**Lecturer:** A model epoxy underfill has its glass transition at $T_g=$ 400 K and is held 20 K above it, at $T=$ 420 K. Its strain is fixed, and part of its stress relaxes with a time $\tau$. Here is the question. What happens to $\tau$, in sign and in size, if one of these is changed and the others stay put?

1. The hold temperature $T$ rises by 5 K.
2. The glass transition $T_g$ rises by 5 K, with $T$ fixed.
3. The expansion coefficient of free volume, $\alpha_f$, is multiplied by 1.1.
4. The fractional free volume at the transition, $f_r$, is multiplied by 1.1.
5. The Doolittle constant $B$ is multiplied by 1.1.

**Student:** An underfill is a cured network. It doesn't flow, so whose viscosity are we discussing?

**Lecturer:** The viscosity of one branch of the model. A spring that carries the permanent network stress stands in parallel with a Maxwell branch of modulus $G$ and viscosity $\eta$. At fixed strain the branch stress decays as $e^{-t/\tau}$ with $\tau=\eta/G$. I take $G$ as independent of temperature and give $\eta$ the Doolittle law, so

$$\tau=\tau_0\,e^{B/f},\qquad f=f_r+\alpha_f(T-T_r),\qquad T_r=T_g .$$

The prefactor $\tau_0$ and $B$ do not depend on temperature, and we stay at or above $T_g$.

**Student:** And the shift factor?

**Lecturer:** It is the ratio $a_T=\tau(T)/\tau(T_r)$. The prefactor cancels:

$$\ln a_T=B\left(\frac1f-\frac1{f_r}\right)=-\frac{B\,\alpha_f(T-T_r)}{f_r\,[f_r+\alpha_f(T-T_r)]}.$$

Divide numerator and denominator by $\alpha_f$, and divide the equation by $\ln 10$:

$$\log_{10}a_T=-\frac{C_1(T-T_r)}{C_2+T-T_r},\qquad C_1=\frac{B}{f_r\ln 10},\qquad C_2=\frac{f_r}{\alpha_f}.$$

This is the Williams–Landel–Ferry (WLF) form.

**Student:** Then I need numbers.

**Lecturer:** Assumed ones: $B=$ 1, $f_r=$ 0.025, $\alpha_f=$ 4.8 × 10⁻⁴ K⁻¹, and a relaxation time $\tau_g=$ 100 s at $T_g$. They give $C_1=$ 17.4 and $C_2=$ 52.1 K. At the hold temperature $f=$ 0.0346, $\log_{10}a_T=$ −4.82 and $\tau=$ 1.51 ms. All results below belong to this model.

## Predicting before calculating

**Student:** For change 1, hotter means more free volume, so $\tau$ falls. The sign is easy. How could I guess the size?

**Lecturer:** Let $f$ change to $f(1+u)$ while $\tau_0$ and $B$ stay fixed. The logarithm of the factor on $\tau$ is

$$\frac{B}{f(1+u)}-\frac Bf=-\frac Bf\,\frac{u}{1+u}\approx-\frac Bf\,u .$$

The last form is the first-order estimate for small $u$. The fractional change in free volume is multiplied by $B/f=$ 28.9. For change 1, $u=\alpha_f\,\delta T/f=$ 0.0694, where $\delta T$ is the rise of 5 K. The estimate for the logarithm is therefore −2.00.

**Student:** And change 2 is the same thing backwards. The distance to the transition shrinks by 5 K, so $\tau$ grows by the factor by which it fell before.

**Lecturer:** The sign is right, but test the size. What does the denominator $1+u$ do?

**Student:** For positive $u$ it exceeds one and weakens the response. For negative $u$ it is below one and strengthens it. So the slowdown in change 2 is the larger of the two factors, even though the first-order estimates are equal and opposite.

**Lecturer:** Yes. Now change 3.

**Student:** Ten parts in a hundred more expansion, so $f$ should rise by the same fraction.

**Lecturer:** Which part of $f$ contains $\alpha_f$?

**Student:** The thermal part, $\alpha_f(T-T_g)$. Its share of $f$ is 0.277. So $u$ is that share times the fractional rise in $\alpha_f$, which is 0.0277. The time falls, but less than in change 1.

**Lecturer:** The shift factor says the same in another way:

$$\frac{\partial\ln|\log_{10}a_T|}{\partial\ln\alpha_f}=\frac{C_2}{C_2+T-T_r}.$$

Here this is 0.723. The magnitude of the shift grows less than in proportion to $\alpha_f$.

## Where the sign depends on what is held

**Student:** Change 4 looks simple. More free volume at the transition means more free volume at 420 K as well. So $\tau$ falls.

**Lecturer:** With $\tau_0$ held, it does. The share of $f_r$ in $f$ is 0.723, so $u=$ 0.0723. But look at the WLF constants. Raising $f_r$ lowers $C_1$ and raises $C_2$. What happens to the shift?

**Student:** Its magnitude shrinks on both counts. So the underfill speeds up less between $T_g$ and the hold temperature. That says $\tau$ rises! One of the two arguments must be wrong.

**Lecturer:** Neither is wrong. They answer different questions. The shift factor compares $\tau$ with its value at $T_g$. What did the change do to that value?

**Student:** With $\tau_0$ held, $\tau_g=\tau_0e^{B/f_r}$ falls too.

**Lecturer:** By the factor 0.0263. If you instead require the same $\tau_g=$ 100 s before and after, $\tau_0$ has to rise to undo that fall. The two derivatives are

$$\left.\frac{\partial\ln\tau}{\partial f_r}\right|_{\tau_0}=-\frac{B}{f^2}<0,\qquad
\left.\frac{\partial\ln\tau}{\partial f_r}\right|_{\tau_g}=B\left(\frac1{f_r^2}-\frac1{f^2}\right)>0 .$$

The second is positive because $f>f_r$ above the transition.

**Student:** So the time at $T_g$ is more sensitive to $f_r$ than the time at the hold temperature. Restoring the first overcorrects the second.

**Lecturer:** That is the reasoning. Apply it to change 5.

**Student:** With $\tau_0$ held, a larger $B$ raises the exponent $B/f$, so $\tau$ rises. At $T_g$ the exponent $B/f_r$ is larger and rises more. If I then restore $\tau_g$, I subtract the larger rise, so $\tau$ at the hold temperature falls. The sign flips again, in the other direction.

**Lecturer:** Do changes 1 to 3 have the same ambiguity?

**Student:** No. They leave $B$ and $f_r$ alone, so $e^{B/f_r}$ is unchanged. Holding $\tau_0$ and holding the time at the transition are then the same condition. In change 2 that time is reached at the new $T_g$.

## The calculation

**Lecturer:** Now put the full expression $\tau=\tau_0e^{B/f}$ beside the first-order estimates. Each row starts again from the original state.

| Change | Held | Estimated change of $\ln\tau$ | Calculated change of $\ln\tau$ | Factor on $\tau$ |
|---|---|---:|---:|---:|
| 1. $T$ up by 5 K | $\tau_0$ and $\tau_g$ | −2.00 | −1.87 | 0.153 |
| 2. $T_g$ up by 5 K | $\tau_0$ and $\tau_g$ | 2.00 | 2.15 | 8.62 |
| 3. $\alpha_f$ times 1.1 | $\tau_0$ and $\tau_g$ | −0.802 | −0.780 | 0.458 |
| 4a. $f_r$ times 1.1 | $\tau_0$ | −2.09 | −1.95 | 0.143 |
| 4b. $f_r$ times 1.1 | $\tau_g$ | 1.91 | 1.69 | 5.41 |
| 5a. $B$ times 1.1 | $\tau_0$ | 2.89 | 2.89 | 18.0 |
| 5b. $B$ times 1.1 | $\tau_g$ | −1.11 | −1.11 | 0.330 |

**Student:** All the signs agree with the reasoning. And in the last two rows the estimate equals the calculation.

**Lecturer:** Because $\ln\tau$ is linear in $B$ under either condition. Rows 4a and 4b can be checked against each other: the factor in 4b times the change at $T_g$, 0.0263, gives the factor in 4a.

The factor on $\tau$ is plotted here against the multiplier of $f_r$ or $B$, each scaled alone from $f_r=$ 0.025 and $B=$ 1, with $T=$ 420 K, $T_g=$ 400 K and $\alpha_f=$ 4.8 × 10⁻⁴ K⁻¹ fixed. For either parameter, the curve with $\tau_0$ held and the curve with $\tau_g$ held run in opposite directions. All four meet where the multiplier is 1 and nothing has changed.

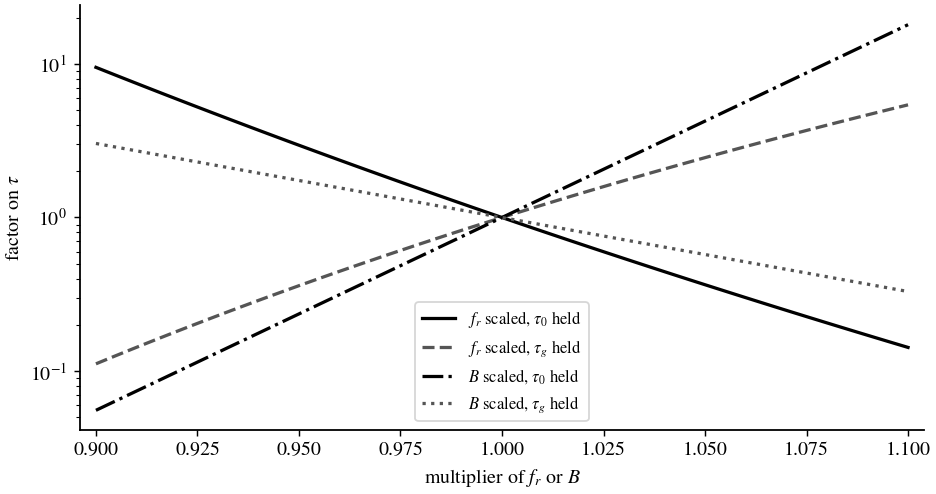

**Student:** What does a factor on $\tau$ mean for the stress?

**Lecturer:** The time for the branch stress to fall to a fraction $\varphi$ of its initial value is $t_\varphi=\tau\ln(1/\varphi)$. For $\varphi=$ 0.01 it is 6.97 ms in the original state. At fixed $\varphi$, the factor on $\tau$ is also the factor on this time.

## Can one activation energy replace the formula?

**Student:** I could have avoided all this. Take the activation energy at $T_g$ and use an Arrhenius law for the next 20 K.

**Lecturer:** First obtain that energy. Define the apparent activation energy by

$$E=R\,\frac{d\ln a_T}{d(1/T)}=-RT^2\frac{d\ln a_T}{dT}=\frac{RB\alpha_fT^2}{f^2}.$$

At $T=T_r$, where $f=f_r$, this becomes

$$E(T_r)=\ln(10)\,\frac{R\,C_1T_r^2}{C_2}.$$

It is 1020 kJ/mol at the transition. Does $E$ rise or fall on heating?

**Student:** $T^2$ rises, but so does $f^2$. I can't tell which wins.

**Lecturer:** Take the logarithmic derivative, using $f=\alpha_f(C_2+T-T_r)$:

$$\frac{d\ln E}{dT}=\frac2T-\frac{2}{C_2+T-T_r}.$$

It is negative when $C_2<T_r$.

**Student:** $C_2$ is 52.1 K and $T_r$ is 400 K, so $E$ falls. A constant $E$ taken at $T_g$ therefore exaggerates the speed-up.

**Lecturer:** Its size follows from the ratio of the two logarithms:

$$\frac{\ln a_T^{\rm Arrhenius}}{\ln a_T}=\frac{1+(T-T_r)/C_2}{1+(T-T_r)/T_r}.$$

This ratio is 1.32. At the hold temperature $E$ has dropped to 588 kJ/mol, and your Arrhenius law would make $\tau$ too short by a factor of 34.1.

**Student:** One last objection. Raising $T_g$ by 5 K and cooling the hold by 5 K give the same $f$. So no measurement of $\tau$ could tell them apart?

**Lecturer:** No measurement of $\tau$ alone could, within this model. Since $\tau$ depends on $T$ and $T_g$ through the difference $T-T_g$, both cases have the same $\tau$ and the same response to a further temperature step. The apparent activation energy differs because its definition multiplies the common slope $d\ln\tau/dT$ by $-RT^2$. With $T_g$ raised and the hold still at 420 K, $E$ is 679 kJ/mol. With the original $T_g$ and a cooler hold, it is 663 kJ/mol.

**Student:** So equal free volume gives equal relaxation times, but the apparent activation energies differ by the ratio of the squared temperatures.